## Can I trust the Maxwell tail for 100 N₂ molecules in an isolated box?

**Question.** My model is an isolated box with 100 N₂ molecules, treated as a classical ideal gas of fixed total energy, at 300 K. I want the probability that a given molecule has translational energy above 10 $k_BT$. I found a theorem saying that $k$ out of $n=3N$ momentum components differ from Gaussian ones by at most $2(k+3)/(n-k-3)$ in $L^1$ distance. Where does this come from, and does it justify using the Maxwell–Boltzmann tail?

---

## Answer

The theorem holds, but it does not justify the tail. With translational energy alone in play, the Maxwell–Boltzmann probability is 1.28 times the microcanonical one. The five problems below build up to this number.

**Conventions.** The walls are fixed, so energy is the one quantity held constant, and the microcanonical ensemble is assumed. Each of the $n$ momentum components contributes a quadratic term to the energy $E$. Temperature is defined by
$$E=\tfrac n2\,k_BT .$$
For translations, $n=3N$, and the scaled components are $x_i=p_i/\sqrt{mk_BT}$. Fixed energy then means $\sum_i x_i^2=n$. The $L^1$ distance is $\|f-g\|_1=\int|f-g|$, without a factor $\tfrac12$.

### Problem 1. Some components of a point on the energy sphere

Find the joint density of $x_1,\dots,x_k$ for $1\le k<n$.

**Solution.** The microcanonical weight is proportional to $\delta(n-\sum_i x_i^2)$. Put $s=x_1^2+\dots+x_k^2$ and integrate over the other $n-k$ components in polar coordinates:
$$\int_0^\infty r^{\,n-k-1}\,\delta(n-s-r^2)\,dr=\tfrac12\,(n-s)^{(n-k-2)/2},\qquad s<n .$$
The angular integral does not depend on $s$. Therefore
$$f_k(x)=C\left(1-\frac sn\right)^{(n-k-2)/2},\qquad s<n,$$
and $f_k=0$ for $s>n$.

To normalise, use the area $2\pi^{k/2}/\Gamma(k/2)$ of the unit sphere in $k$ dimensions and substitute $u=s/n$:
$$\frac1C=\frac{(\pi n)^{k/2}}{\Gamma(k/2)}\int_0^1u^{k/2-1}(1-u)^{(n-k-2)/2}\,du .$$
The integral is the beta function $B\!\left(\frac k2,\frac{n-k}2\right)$, so
$$C=\frac{\Gamma(n/2)}{(\pi n)^{k/2}\,\Gamma\!\left(\frac{n-k}2\right)} .$$

### Problem 2. The energy of one molecule

Find the density of one molecule's translational energy $\varepsilon$, and its limit for large $n$ at fixed $T$.

**Solution.** Take $k=3$. Then $\varepsilon=\tfrac12k_BT\,s$, and with $E=\tfrac n2k_BT$ this gives $s/n=\varepsilon/E$. The volume element in three dimensions is proportional to $s^{1/2}ds$. Hence
$$p(\varepsilon)=\frac{1}{E\,B\!\left(\frac32,\frac{n-3}2\right)}\left(\frac{\varepsilon}{E}\right)^{1/2}\left(1-\frac{\varepsilon}{E}\right)^{(n-5)/2},\qquad 0<\varepsilon<E .$$
For $n=3N$ with $N\ge2$ the exponent is $(3N-5)/2$.

In the variable $y=\varepsilon/k_BT$ the density reads
$$w_n(y)=\frac{(2/n)^{3/2}}{B\!\left(\frac32,\frac{n-3}2\right)}\;y^{1/2}\left(1-\frac{2y}n\right)^{(n-5)/2},\qquad 0<y<\frac n2 .$$
At fixed $y$ the last factor tends to $e^{-y}$. Since $\Gamma(n/2)/\Gamma(\frac{n-3}2)$ divided by $(n/2)^{3/2}$ tends to 1, the prefactor tends to $1/\Gamma(\tfrac32)=2/\sqrt\pi$. The limit is the Maxwell–Boltzmann density
$$w(y)=\frac2{\sqrt\pi}\,y^{1/2}e^{-y}.$$

The mean agrees for every such $n$: the $n$ components are equivalent, so three of them carry $3E/n=\tfrac32k_BT$.

### Problem 3. The $L^1$ bound

Let $g_k(x)=(2\pi)^{-k/2}e^{-s/2}$ be the Gaussian density. Show that
$$\|f_k-g_k\|_1\le\frac{2(k+3)}{n-k-3},\qquad 1\le k\le n-4 .$$

**Solution.**

*Step 1: reduce to a maximum.* Both densities integrate to 1, so the positive and negative parts of $f_k-g_k$ have equal integrals. With $M=\sup(f_k/g_k)\ge1$,
$$\|f_k-g_k\|_1=2\int\left(\frac{f_k}{g_k}-1\right)^{+}g_k\,dx\le2(M-1).$$

*Step 2: locate the maximum.* For $s<n$,
$$\frac{d}{ds}\ln\frac{f_k}{g_k}=\frac12\left(1-\frac{n-k-2}{n-s}\right).$$
This is positive for $s<k+2$ and negative for $s>k+2$. The maximum is at $s=k+2$.

*Step 3: even $k$.* Let $k=2j$ with $k+2<n$. The gamma functions reduce to a product,
$$\left(\frac2n\right)^{j}\frac{\Gamma(n/2)}{\Gamma(n/2-j)}=\prod_{i=1}^{j}\left(1-\frac{2i}n\right),$$
and therefore
$$\ln M=\sum_{i=1}^{j}\ln\left(1-\frac{2i}n\right)+\frac{n-k-2}2\ln\left(1-\frac{k+2}n\right)+\frac{k+2}2 .$$
Define $\lambda(x)=-\ln(1-2x/n)$, which increases on $0\le x<n/2$. Direct integration gives
$$\int_0^{j+1}\lambda\,dx=\frac{n-k-2}2\ln\left(1-\frac{k+2}n\right)+\frac{k+2}2 .$$
So $\ln M$ is this integral minus $\sum_{i=1}^j\lambda(i)$. Because $\lambda$ increases, $\lambda(i)\ge\int_{i-1}^{i}\lambda\,dx$, and
$$\ln M\le\int_j^{j+1}\lambda\,dx\le\lambda(j+1)=-\ln\left(1-\frac{k+2}n\right).$$
Thus $M\le n/(n-k-2)$, and
$$\|f_k-g_k\|_1\le\frac{2(k+2)}{n-k-2}\qquad(k\text{ even}).$$

*Step 4: odd $k$.* Integrating out one component cannot increase the $L^1$ distance, since $\left|\int(f-g)\,dx_{k+1}\right|\le\int|f-g|\,dx_{k+1}$. Apply the even result to $k+1$ components. This gives $2(k+3)/(n-k-3)$. For even $k$ the same expression is a weaker bound, because $t/(n-t)$ increases with $t$ for $0<t<n$. The claim follows for both parities.

**What this says about events.** For any event $A$, the difference of its two probabilities is at most the integral of the positive part, so
$$|P_f(A)-P_g(A)|\le\tfrac12\|f_k-g_k\|_1 .$$
This is an absolute error. It does not limit the relative error of a rare event to the same value.

### Problem 4. How the tail approaches its limit

Let $Q_n(a)=\int_a^{n/2}w_n\,dy$ be the probability of $\varepsilon>a\,k_BT$, and $Q(a)$ its Maxwell–Boltzmann limit. Find $Q(a)$ and the $1/n$ correction at fixed $a>0$.

**Solution.** Integration by parts gives
$$Q(a)=\frac2{\sqrt\pi}\int_a^\infty y^{1/2}e^{-y}\,dy=2\sqrt{\frac a\pi}\,e^{-a}+\operatorname{erfc}\sqrt a .$$

For the correction, expand $w_n/w$ on the finite interval $0\le y\le a$, where the expansion is uniform. The power contributes
$$\frac{n-5}2\ln\left(1-\frac{2y}n\right)+y=\frac{5y-y^2}n+O(n^{-2}).$$
Stirling's formula gives for the prefactor
$$\left(\frac2n\right)^{3/2}\frac{\Gamma(n/2)}{\Gamma\!\left(\frac{n-3}2\right)}=1-\frac{15}{4n}+O(n^{-2}).$$
Together,
$$w_n(y)=w(y)\left[1-\frac{4y^2-20y+15}{4n}+O(n^{-2})\right].$$
The correction is a total derivative:
$$\frac{d}{dy}\left[y^{3/2}e^{-y}\left(y-\tfrac52\right)\right]=-\tfrac14\,y^{1/2}e^{-y}\,(4y^2-20y+15).$$
Integrate from 0 to $a$ and use $Q_n(a)=1-\int_0^a w_n\,dy$:
$$Q_n(a)=Q(a)-\frac{2}{\sqrt\pi\,n}\,a^{3/2}e^{-a}\left(a-\tfrac52\right)+O(n^{-2}).$$

To first order, fixed energy depletes the tail for $a>\tfrac52$. Dividing the correction by $Q(a)$ gives the relative deficit. As $a$ grows, the term $2\sqrt{a/\pi}\,e^{-a}$ dominates $Q(a)$, so the coefficient of $1/n$ in that deficit grows as $a^2$. The comparison that matters for a tail is therefore $a^2$ against $n$, whereas the $L^1$ bound compares $k$ with $n$.

### Problem 5. 100 N₂ molecules above 10 $k_BT$

Take $T=$ 300 K and a molecular mass of 28.01 amu. Evaluate the tail

1. when translational energy alone is exchanged and conserved;
2. when the molecules are classical rigid rotors whose rotation shares the energy.

Compare both with Maxwell–Boltzmann and with the $L^1$ bound.

**Solution.** The threshold energy is 0.259 eV, which corresponds to a speed of 1330 m/s.

*Part 1.* Here $n=3N=$ 300, and the total energy is 3.88 eV. Integrating $w_n$ from $a=$ 10 to $n/2$ gives $Q_n=$ 1.32 × 10⁻⁴.

*Part 2.* A rigid linear rotor with moment of inertia $I$ has the energy
$$\frac{p_\theta^2}{2I}+\frac{p_\phi^2}{2I\sin^2\theta}.$$
Substitute $b=p_\phi/\sin\theta$. Then $dp_\phi=\sin\theta\,db$, and the factor $\sin\theta$ depends on orientation alone. The variables $p_\theta/\sqrt{Ik_BT}$ and $b/\sqrt{Ik_BT}$ are thus two more components on the same sphere. Problems 1 to 4 apply with $n=5N=$ 500, while the translational energy of one molecule still uses $k=3$. At the same $T$ the total energy is $\tfrac52Nk_BT$.

| Model | $n$ | Tail probability | Mean number above threshold | Ratio to Maxwell–Boltzmann |
|---|---|---|---|---|
| Translation alone | 300 | 1.32 × 10⁻⁴ | 0.0132 | 0.778 |
| Translation and rotation | 500 | 1.46 × 10⁻⁴ | 0.0146 | 0.863 |
| Maxwell–Boltzmann | $\infty$ | 1.70 × 10⁻⁴ | 0.0170 | 1 |

The mean number is $N$ times the one-molecule probability. This follows from linearity of the mean and needs no independence between molecules.

For part 1, the first-order formula of Problem 4 gives 1.29 × 10⁻⁴, to be set beside the full integral 1.32 × 10⁻⁴. Rotation brings the tail closer to the Maxwell–Boltzmann value, since it enlarges the energy reservoir available to one molecule.

The threshold $a$ is varied in the figure at fixed $N=$ 100, with each tail probability divided by its Maxwell–Boltzmann value $Q(a)$. Both full results stay close to the Maxwell–Boltzmann value at low thresholds and fall well below it at high ones, more strongly for translation alone. The first-order formula follows the full translational result at first, then exaggerates the depletion far out in the tail.

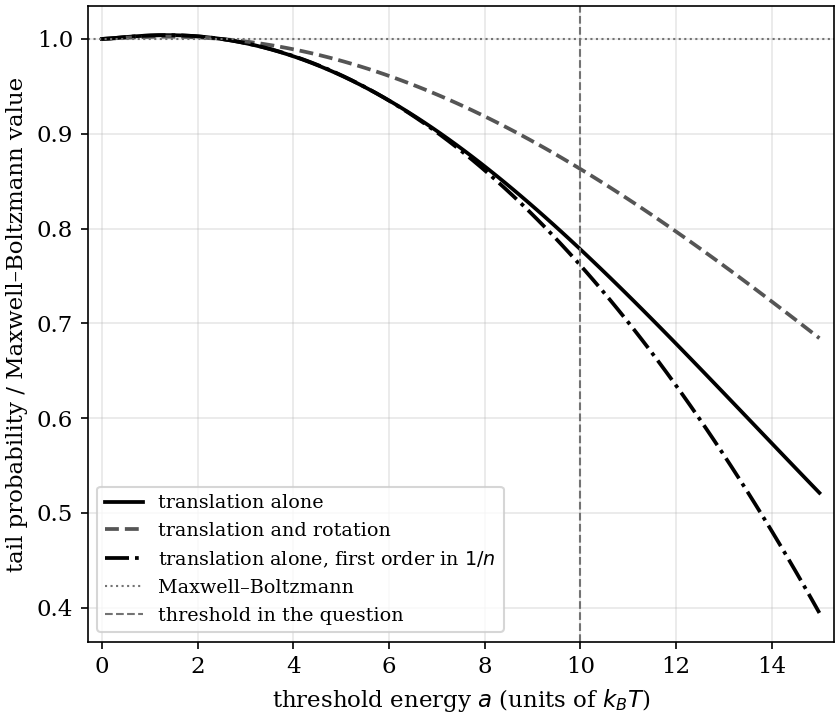

*The bound.* With $k=3$ and $n=$ 300, the theorem gives $\|f_3-g_3\|_1\le$ 0.0408. The distance itself follows from the energy densities, because $f_3$ and $g_3$ depend on $s$ alone. Between the two crossing points of $w_n$ and $w$ the difference $w_n-w$ is positive, and twice its integral there is 0.00588. The theorem is satisfied.

For a single event the guaranteed error is half the bound, 0.0204. This exceeds the whole Maxwell–Boltzmann tail probability, 1.70 × 10⁻⁴. Taken alone, the bound would even permit an empty tail.

**So, for your box:** use $Q_n(a)$ with $n=3N$ if translations alone share the fixed energy, and with $n=5N$ if classical rigid rotation takes part. The respective tail probabilities are 1.32 × 10⁻⁴ and 1.46 × 10⁻⁴.